# How a spectrum acquires one mean energy

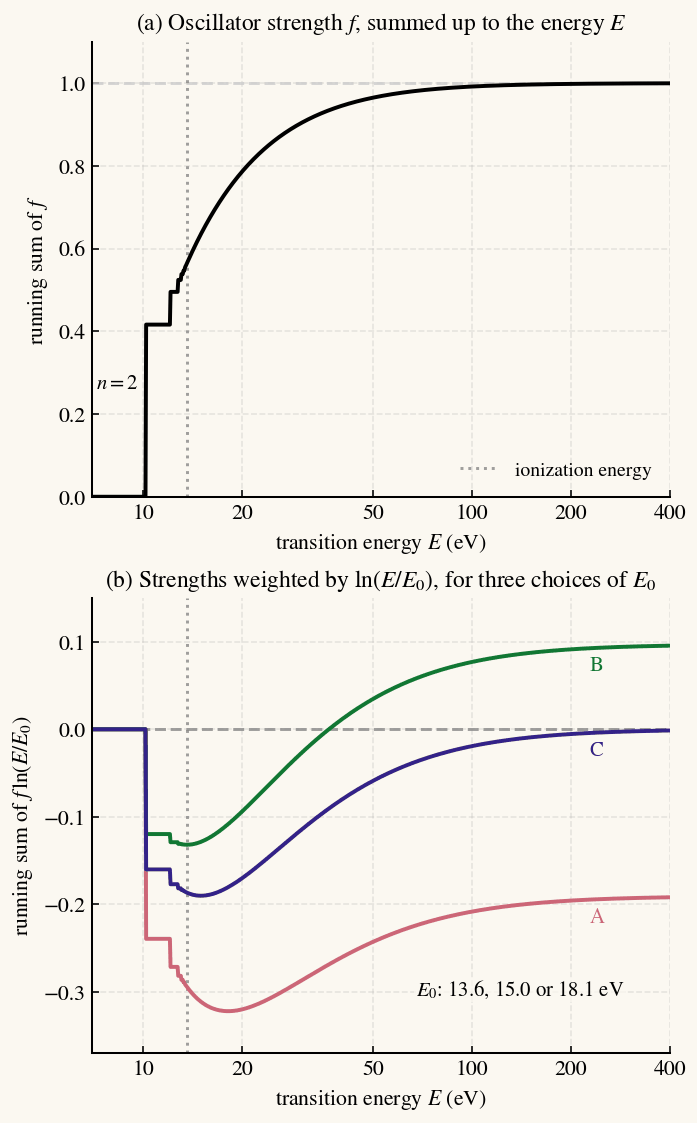

A fast charged particle loses energy by exciting and ionizing atoms. In Bethe's high-speed formula, the target's spectrum enters through a single energy $I$. Here the target is a ground-state hydrogen atom, with exact nonrelativistic dipole strengths and a fixed nucleus.

## The weights

A transition of energy $E$ has oscillator strength $f=2mE|z|^2/\hbar^2$, where $m$ is the electron mass and $z$ the dipole matrix element along the polarization. For one electron, the commutator of position and momentum fixes the total at $\sum f=1$, the plateau in panel (a). Discrete lines make the steps; beyond the dotted line, the continuum makes a smooth rise. Since they add to one, the strengths can serve as weights in an average:

$$\ln I=\sum f\ln E,\qquad \sum f\ln(E/E_0)=\ln(I/E_0),$$

with the sums including the continuum, and $E$ and $I$ in the same unit.

## The logarithm

Panel (b) accumulates the second sum. Transitions below the reference $E_0$ pull a curve down and those above push it up, so each minimum sits at that curve's own $E_0$. This tells you which reference belongs to which letter.

The final height is $\ln(I/E_0)$. A curve that returns to zero therefore has $E_0=I$, and its minimum marks $I$ on the energy axis. The other curves must agree. A, whose minimum lies furthest right, levels off near $-0.19$, giving $I\approx18.1\,e^{-0.19}\approx15.0$ eV.

B is measured from the ionization energy. Where it crosses zero, the transitions counted so far have exactly the ionization energy as their geometric mean. Go up to panel (a) at that same energy: less than a tenth of the strength is still to come. That small remainder supplies B's entire final height, about $0.10$, and so lifts the mean about 10% above the ionization energy. Little strength lies out there, but it is multiplied by a large logarithm.